## Configuration balance of a bistable defect under repetitive DLTS pulsing

### Model and result

The M centre in irradiated 4H-SiC is modelled here as a defect with two configurations, called A and B. The defect sits in the depletion region of a diode whose bias is switched periodically. One cycle consists of a filling time $t_p$, in which carriers are captured, followed by an empty time $t_r$, in which the region is depleted. The temperature is fixed. The premises are:

- During filling, a defect in A converts to B at the constant rate $a$, and B does not convert.
- During the empty time, a defect in B converts to A at the constant rate $b$, and A does not convert.
- All defects have the same $a$ and $b$, and $a$, $b$, $t_p$ and $t_r$ are positive.

A rate is a conversion probability per unit time. Each cycle is counted from the start of filling. Let $x_*$ be the fraction of defects in A at that instant once the occupation repeats from cycle to cycle. The result is

$$
x_*=\frac{1-e^{-b t_r}}{1-e^{-a t_p-b t_r}} .
$$

Two derivations follow. The first treats the whole ensemble with rate equations. The second follows the history of one defect and counts cycles.

### First derivation: rate equations and the cycle map

Let $x(t)$ be the fraction in A, so that $1-x(t)$ is the fraction in B. Let $x_n$ be the value of $x$ at the start of filling after $n$ completed cycles.

**Filling.** The fraction in A has a loss term and no gain term:

$$
\frac{dx}{dt}=-a\,x .
$$

Integration over the filling time gives the fraction in A at its end,

$$
x_n^{\mathrm{f}}=x_n\,e^{-a t_p}.
$$

**Empty time.** Now the fraction in B has a loss term and no gain term:

$$
\frac{d(1-x)}{dt}=-b\,(1-x).
$$

The fraction in B starts this interval at $1-x_n^{\mathrm f}$ and ends it at

$$
1-x_{n+1}=\left(1-x_n e^{-a t_p}\right)e^{-b t_r}.
$$

**Cycle map.** Solving for $x_{n+1}$ gives a linear map from one start of filling to the next:

$$
x_{n+1}=1-e^{-b t_r}+r\,x_n,\qquad r=e^{-a t_p-b t_r}.
$$

**Periodic state.** Periodicity means $x_{n+1}=x_n=x_*$. Hence

$$
(1-r)\,x_*=1-e^{-b t_r}.
$$

Because $a t_p+b t_r>0$, the factor $1-r$ is positive. Division by it gives the stated result, and the solution is unique. It is a proper fraction: $r<e^{-b t_r}$ makes the numerator smaller than the denominator, and both are positive.

**Approach to the periodic state.** Subtracting the equation for $x_*$ from the map gives

$$
x_{n+1}-x_*=r\,(x_n-x_*),
$$

and repeated use gives

$$
x_n=x_*+(x_0-x_*)\,r^n .
$$

Since $0<r<1$, every initial fraction $x_0$ leads to $x_*$. The number of cycles needed to reduce the initial deviation to a share $\varepsilon$ of itself is the smallest integer $n$ with

$$
n\ge\frac{\ln(1/\varepsilon)}{a t_p+b t_r}.
$$

### Second derivation: the history of one defect

This route uses no differential equation and no cycle map. It finds the share of filling pulses that meet a given defect in A.

**Conversion probability in one interval.** Take a defect that is in A when filling starts. Divide $t_p$ into $m$ equal steps. In each step the defect converts with probability $a t_p/m+o(1/m)$, independently of the earlier steps. The probability that it is still in A at the end is

$$
\lim_{m\to\infty}\left(1-\frac{a t_p}{m}+o(1/m)\right)^m=e^{-a t_p}.
$$

The probability of conversion during a filling interval is therefore

$$
p=1-e^{-a t_p}.
$$

The same argument for a defect that is in B when the empty time starts gives

$$
q=1-e^{-b t_r}.
$$

The reverse conversion is switched off in each interval, so a defect converts at most once per interval.

**One loop.** Define a loop as the history from one arrival in A to the next arrival in A. Every arrival in A happens during an empty time. The defect then waits in A for the following filling intervals.

Let $N_A$ be the number of filling intervals up to and including the one in which it converts to B. The defect is in A at the start of each of these $N_A$ intervals. Their number has the geometric distribution

$$
P(N_A=k)=(1-p)^{k-1}p,\qquad k=1,2,\dots
$$

Its mean $\langle N_A\rangle$ is finite because $p>0$. One interval is used in any case, and with probability $1-p$ the wait begins anew, so

$$
\langle N_A\rangle=1+(1-p)\langle N_A\rangle
\quad\Rightarrow\quad
\langle N_A\rangle=\frac1p .
$$

After the conversion to B, let $N_B$ be the number of empty intervals up to and including the one in which the defect returns to A. In the same way,

$$
\langle N_B\rangle=\frac1q .
$$

Between the first and the last of these $N_B$ empty intervals lie $N_B-1$ filling intervals. At the start of each of them the defect is in B. If it returns in the first empty interval, then $N_B=1$ and no start of filling finds it in B.

One loop thus contains $N_A$ starts of filling in A and $N_B-1$ starts in B. The total is $L=N_A+N_B-1$.

**Many loops.** Successive loops are independent and have the same distribution. By the strong law of large numbers, the share of starts spent in A over $K$ loops tends, with probability one, to the ratio of the means:

$$
\frac{\sum_{j=1}^{K}N_{A,j}}{\sum_{j=1}^{K}L_j}
\;\longrightarrow\;
\frac{1/p}{1/p+1/q-1}
=\frac{q}{p+q-pq}.
$$

A record that ends inside a loop has the same limit. To see this, write $S_K=\sum_{j=1}^{K}L_j$. Then

$$
\frac{L_K}{K}=\frac{S_K}{K}-\frac{K-1}{K}\,\frac{S_{K-1}}{K-1}\longrightarrow\langle L\rangle-\langle L\rangle=0 ,
$$

so the share of one unfinished loop vanishes. The starts before the first arrival in A are finite in number with probability one, and their share vanishes too.

**From one defect to the ensemble.** Let $u_k=1$ if the defect is in A at the $k$-th start of filling, and $u_k=0$ otherwise. In the periodic state the mean of $u_k$ is $x_*$ for every $k$. The average

$$
\varphi_M=\frac1M\sum_{k=1}^{M}u_k
$$

therefore has the mean $x_*$ for every $M$. It lies between 0 and 1, and it tends with probability one to the ratio found above. By the bounded convergence theorem its mean tends to that same ratio, which gives

$$
x_*=\frac{q}{p+q-pq}=\frac{q}{1-(1-p)(1-q)} .
$$

Inserting $1-p=e^{-a t_p}$ and $1-q=e^{-b t_r}$ yields

$$
x_*=\frac{1-e^{-b t_r}}{1-e^{-a t_p-b t_r}},
$$

in agreement with the first derivation.

### What each route assumes

Both routes assume two configurations, one direction of conversion in each interval, and the same $t_p$, $t_r$, $a$ and $b$ in every cycle. They differ in the further premises and in what they deliver.

| | Rate equations | History of one defect |
|---|---|---|
| Object | fraction of an ensemble | random sequence of one defect |
| Conversion law | loss proportional to the fraction present | conversion independent of earlier history |
| Periodic state | derived, with its uniqueness | taken as a premise |
| Approach to it | derived: factor $r$ per cycle | not obtained |
| Condition on the rates | $a t_p+b t_r>0$ | $p>0$ and $q>0$ |

The last row matters when one conversion is absent. The cycle map still has a unique fixed point for $b=0$, $a>0$, namely $x_*=0$, and for $a=0$, $b>0$, namely $x_*=1$. In these cases the loops of the second route do not close.

Constant rates within an interval can be given up in both routes. If $a$ depends on the time since the start of filling, the rate equation and the product of survival probabilities both replace $a t_p$ by $\int_0^{t_p}a(t)\,dt$. The corresponding integral replaces $b t_r$.

Equal rates for all defects can be given up as well. If the defects convert independently and their rates are distributed, the result holds for each defect with its own $a$ and $b$. The ensemble fraction is then the mean of $x_*(a,b)$ over the distribution.

### The fraction that the DLTS transient records

Suppose that every defect in A holds one capturable electron at the end of filling, and that a defect returning from B arrives in A without this electron. Let A emit with rate $e_n$, different from all other rates in the transient, and let the capacitance respond linearly to the emitted charge. The electrons held in A then decay as $e^{-e_n t}$ from their number at the end of filling. The amplitude of this component is proportional to the fraction in A at the *end* of filling,

$$
x_{\mathrm f}=x_*e^{-a t_p}=\frac{1-e^{-b t_r}}{e^{a t_p}-e^{-b t_r}},
$$

and not to $x_*$ itself. The two fractions differ by the share converted per cycle, which is the same in both directions:

$$
x_*-x_{\mathrm f}=x_*\left(1-e^{-a t_p}\right)=(1-x_{\mathrm f})\left(1-e^{-b t_r}\right).
$$

**Long and short cycles.** For $b t_r\to\infty$ every defect returns to A, so $x_*\to1$ and $x_{\mathrm f}\to e^{-a t_p}$. For $a t_p\to\infty$ every defect is in B after filling, so $x_{\mathrm f}\to0$ and $x_*\to1-e^{-b t_r}$.

If both times are multiplied by a common factor $\lambda\to0$, expansion of the exponentials to first order gives

$$
x_*\to\frac{b t_r}{a t_p+b t_r},\qquad x_{\mathrm f}\to\frac{b t_r}{a t_p+b t_r}.
$$

Shortening both times together therefore does not bring all defects into A. The balance tends to a value set by the ratio $a t_p/(b t_r)$, while the number of cycles needed to reach it grows as $1/\lambda$.

**Numerical example.** Let $t_p=$ 10 ms and $t_r=$ 100 ms. The rates are assumed model parameters, $a=$ 20 s⁻¹ and $b=$ 3 s⁻¹. The formulas give $x_*=$ 0.659 and $x_{\mathrm f}=$ 0.539. If all defects are in A before the first pulse, the fraction in A at the start of filling develops as follows.

| Completed cycles $n$ | $x_n$ |
|---|---|
| 0 | 1 |
| 1 | 0.866 |
| 2 | 0.784 |
| 4 | 0.705 |
| 8 | 0.665 |

Multiplying both times by a common factor $\lambda$ changes the balance and the settling. The last column gives the number of cycles after which the deviation is at most 0.01 of its initial value.

| $\lambda$ | $x_*$ | $x_{\mathrm f}$ | Cycles |
|---|---|---|---|
| 10 | 0.957 | 0.129 | 1 |
| 1 | 0.659 | 0.539 | 10 |
| 1/10 | 0.606 | 0.594 | 93 |

The limit for $\lambda\to0$ is 0.600 for both fractions.

Multiplying both times by the common factor $\lambda$ gives the curves of $x_*$ and $x_{\mathrm f}$ plotted here, with $t_p=\lambda\times$ 10 ms, $t_r=\lambda\times$ 100 ms and the rates held at $a=$ 20 s⁻¹ and $b=$ 3 s⁻¹. Towards short cycles the two fractions merge at the limit marked by the horizontal line. Towards long cycles they separate, $x_*$ rising to 1 and $x_{\mathrm f}$ falling to 0.

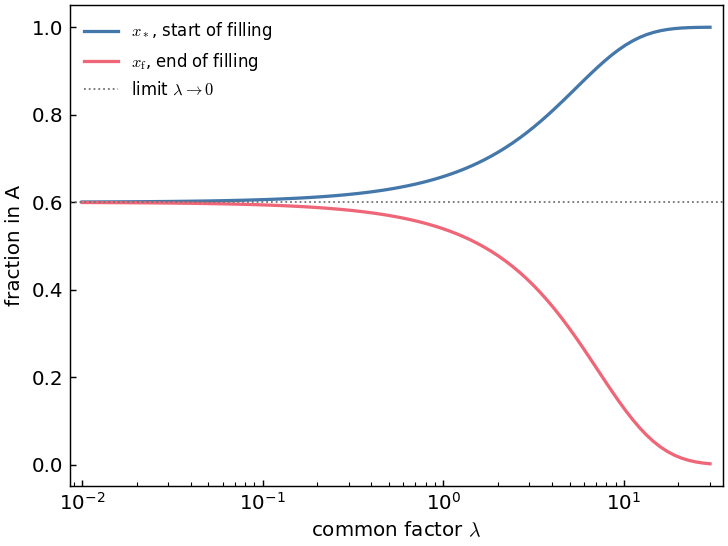

**Conversion rate from an amplitude.** Let $S$ be the amplitude of the A component in the periodic state, and $S_0$ its amplitude when all defects are in A at the end of filling. Then $x_{\mathrm f}=S/S_0$. Solving the expression for $x_{\mathrm f}$ for $a$ gives

$$
a=\frac1{t_p}\ln\!\left[1+\left(1-e^{-b t_r}\right)\left(\frac{S_0}{S}-1\right)\right].
$$

If full recovery in each empty time were taken for granted, the estimate would be $a'=t_p^{-1}\ln(S_0/S)$. Since $1-e^{-b t_r}<1$, this estimate exceeds $a$ whenever $S<S_0$.

Now treat $a$ as unknown, keep the times and the assumed $b$ of the example, and take a made-up reading $S/S_0=$ 0.45. The periodic balance gives $a=$ 27.5 s⁻¹, whereas full recovery would give $a'=$ 79.9 s⁻¹. The difference comes from the defects that are still in B when the next filling pulse begins.